\section{Tensile stress from densification after attachment}

A film that bonds to a rigid substrate and then loses void volume is held at its original lateral size, although its stress-free size has become smaller. The difference is taken up by elastic stretching. The derivation below turns a density rise into a stress and applies the result to a model of evaporated porous SiO$_2$.

\subsection{Premises and conventions}

The $z$ axis is normal to the film, and $x$ and $y$ lie in its plane. Extension and tensile stress are positive. The premises are:

\begin{enumerate}
\item The film is free of stress when it attaches. Its density at that moment is $\rho$.
\item After attachment its stress-free density rises to $\rho+\Delta\rho$ at constant mass. The stress-free density is the density that a piece of the film would have if it were released from the substrate. We write
\begin{equation}
\delta=\frac{\Delta\rho}{\rho},\qquad 0<\delta\ll 1,
\end{equation}
and keep terms of first order in $\delta$.
\item The stress-free shrinkage is isotropic.
\item The film is a linear, isotropic elastic solid with constant effective Young's modulus $E$ and Poisson's ratio $\nu$, where $0\le\nu<1/2$. These constants describe the solid and its voids together. There is no flow, cracking or sliding at the interface.
\item The substrate is rigid, and the top surface carries no load.
\item The region considered is far from the film edges, and the displacement $\mathbf u$ there does not depend on $x$ or $y$.
\end{enumerate}

\subsection{Step 1: the stress-free shrinkage}

Imagine a small cube of film cut free from the substrate. Its mass is constant, so its volume changes by the factor $\rho/(\rho+\Delta\rho)=1/(1+\delta)$. Because the shrinkage is isotropic, each edge changes by the same factor $1+e^*$, where $e^*$ is the stress-free strain. Therefore
\begin{equation}
(1+e^*)^3=\frac{1}{1+\delta},
\qquad
e^*=(1+\delta)^{-1/3}-1 .
\end{equation}
The derivative of the right-hand side at $\delta=0$ is $-1/3$. To first order,
\begin{equation}
e^*=-\frac{\delta}{3}.
\label{eq:free}
\end{equation}
The factor $1/3$ appears because the volume change is shared equally among three directions.

\subsection{Step 2: the constraint and the free surface}

Since $\mathbf u$ does not depend on $x$ or $y$, the total in-plane strains vanish:
\begin{equation}
\varepsilon_{xx}=\frac{\partial u_x}{\partial x}=0,
\qquad
\varepsilon_{yy}=\frac{\partial u_y}{\partial y}=0 .
\label{eq:constraint}
\end{equation}
The stresses are also independent of $x$ and $y$. Without body forces, equilibrium along $z$ reduces to $\partial\sigma_{zz}/\partial z=0$. The top surface is unloaded, so $\sigma_{zz}=0$ there and hence through the whole thickness.

\subsection{Step 3: the stress}

The total strain is the sum of the stress-free strain and the elastic strain. With $\sigma_{zz}=0$, Hooke's law gives
\begin{align}
\varepsilon_{xx}&=e^*+\frac{\sigma_{xx}-\nu\sigma_{yy}}{E}=0,\\
\varepsilon_{yy}&=e^*+\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}=0 .
\end{align}
Subtracting the second equation from the first gives $(1+\nu)(\sigma_{xx}-\sigma_{yy})/E=0$. Since $1+\nu>0$, the two stresses are equal. Calling their common value $\sigma$, we obtain
\begin{equation}
e^*+\frac{1-\nu}{E}\,\sigma=0,
\qquad
\sigma=-\frac{E}{1-\nu}\,e^* .
\end{equation}
Inserting Eq.~\eqref{eq:free} and defining the biaxial modulus $M=E/(1-\nu)$ yields
\begin{equation}
\boxed{\;\sigma=\frac{M}{3}\,\frac{\Delta\rho}{\rho},
\qquad M=\frac{E}{1-\nu}\;}
\label{eq:result}
\end{equation}
The stress is positive for $\Delta\rho>0$: densification after attachment puts the film in tension. Shrinkage completed before attachment does not contribute, because $\rho$ is the density at the moment of attachment.

\subsection{Step 4: a check through the elastic energy}

The same stress follows from an energy argument. Let both in-plane elastic strains equal $e$, and let the elastic strain along $z$ be $e_z$. The elastic energy per unit volume is
\begin{equation}
w=\frac{\lambda}{2}(2e+e_z)^2+G(2e^2+e_z^2),
\end{equation}
with
\begin{equation}
\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad
G=\frac{E}{2(1+\nu)} .
\end{equation}
The free surface lets $e_z$ adjust until $w$ is smallest. Setting $\partial w/\partial e_z=0$ gives
\begin{equation}
e_z=-\frac{2\lambda}{\lambda+2G}\,e=-\frac{2\nu}{1-\nu}\,e .
\end{equation}
Substitution into $w$ gives $w=Me^2$. An increase $\mathrm de$ in both in-plane directions requires the work $2\sigma\,\mathrm de$ per unit volume, so
\begin{equation}
\sigma=\frac12\frac{\mathrm dw}{\mathrm de}=Me .
\end{equation}
The constraint requires $e=-e^*=\delta/3$, which reproduces Eq.~\eqref{eq:result}.

\subsection{Step 5: which density change enters}

The bonded film cannot shrink laterally, so its actual density change differs from $\delta$. Its total strain along $z$ is
\begin{equation}
\varepsilon_{zz}=e^*-\frac{2\nu\sigma}{E}
=-\frac{\delta}{3}\,\frac{1+\nu}{1-\nu}.
\label{eq:thickness}
\end{equation}
The first term is the stress-free shrinkage. The second is the Poisson contraction caused by the in-plane tension. If $h$ is the film thickness at attachment, then $\Delta h/h=\varepsilon_{zz}$.

The film area and mass are constant, so the density of the bonded film changes by the factor $1/(1+\varepsilon_{zz})$. To first order its fractional rise is
\begin{equation}
\delta_{\mathrm b}=-\varepsilon_{zz}
=\frac{1+\nu}{3(1-\nu)}\,\delta .
\end{equation}
For $\nu<1/2$ this is smaller than $\delta$. Eliminating $\delta$ from Eq.~\eqref{eq:result} gives the stress in terms of changes in the bonded film:
\begin{equation}
\sigma=\frac{E}{1+\nu}\,\delta_{\mathrm b}
=-\frac{E}{1+\nu}\,\frac{\Delta h}{h}.
\label{eq:bonded}
\end{equation}
Thus a stress-free density rise belongs in Eq.~\eqref{eq:result}, whereas a density rise of the attached film belongs in Eq.~\eqref{eq:bonded}.

A given fractional density rise implies a larger stress if it is measured in the attached film than if it is the stress-free rise. The figure shows both stresses, each divided by $E$ and by the respective density rise, as functions of $\nu$. They differ by a factor of 3 at $\nu=0$ and approach each other as $\nu$ tends to $1/2$.

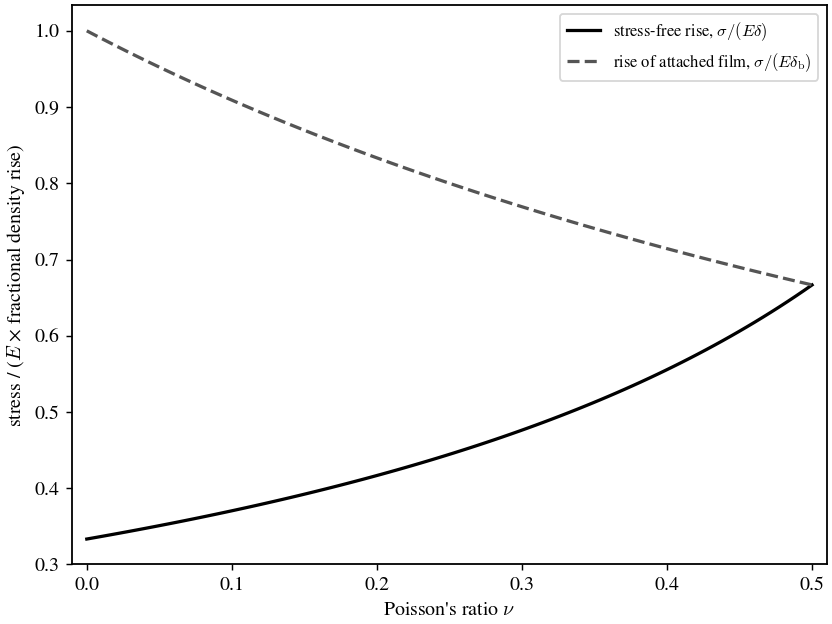

\subsection{Step 6: layers that densify by different amounts}

During growth, layers attach at different times. Let each layer attach without stress, and let $\delta(z)$ be its stress-free density rise since its own attachment. The in-plane constraint applies to every layer, so Eq.~\eqref{eq:result} holds locally. The force per unit film width is
\begin{equation}
F=\int_0^h\sigma(z)\,\mathrm dz
=\frac{M}{3}\int_0^h\delta(z)\,\mathrm dz .
\end{equation}
The mean stress $F/h$ therefore follows from the mean density rise. For example, if $\delta(z)=\delta_0(1-z/h)$, falling linearly from $\delta_0$ at the substrate to zero at the top, the integral is $\delta_0h/2$ and the mean stress is $M\delta_0/6$.

\subsection{Step 7: from lost void volume to density}

Let $p_0$ be the void fraction at attachment and $p_1$ the stress-free void fraction after densification. The solid part keeps its mass and its stress-free density $\rho_{\mathrm s}$. The film densities before and after are then $(1-p_0)\rho_{\mathrm s}$ and $(1-p_1)\rho_{\mathrm s}$, and
\begin{equation}
\delta=\frac{1-p_1}{1-p_0}-1
=\frac{p_0-p_1}{1-p_0}.
\label{eq:void}
\end{equation}
The denominator arises because the density rise is measured relative to the initial porous film, not to the void-free solid.

\subsection{Numerical illustration: evaporated porous SiO$_2$}

Consider a model film of evaporated porous SiO$_2$ with thickness $h=500$~nm. After attachment its stress-free void fraction falls uniformly from $p_0=10\,\%$ to $p_1=9.4\,\%$. The effective elastic constants are assumed to be $E=40$~GPa and $\nu=0.2$. The results below belong to this model.

\begin{enumerate}
\item Equation~\eqref{eq:void} gives a stress-free density rise of $\delta=0.667\,\%$.
\item The biaxial modulus is $M=E/(1-\nu)=50$~GPa.
\item The elastic in-plane strain is $\delta/3=0.2222\,\%$. Without the first-order expansion, the strain needed to stretch the shrunken film back to its original length is $(1+\delta)^{1/3}-1=0.2217\,\%$.
\item Equation~\eqref{eq:result} gives the tensile stress
\begin{equation}
\sigma=\frac{M\delta}{3}=111\ \text{MPa}.
\end{equation}
\item The force per unit width is $F=\sigma h=55.6$~N/m.
\item Equation~\eqref{eq:thickness} predicts that the bonded film becomes thinner by $1.67$~nm. Its actual density rises by $0.333\,\%$, and inserting this rise into Eq.~\eqref{eq:bonded} returns the same stress, $111$~MPa.
\end{enumerate}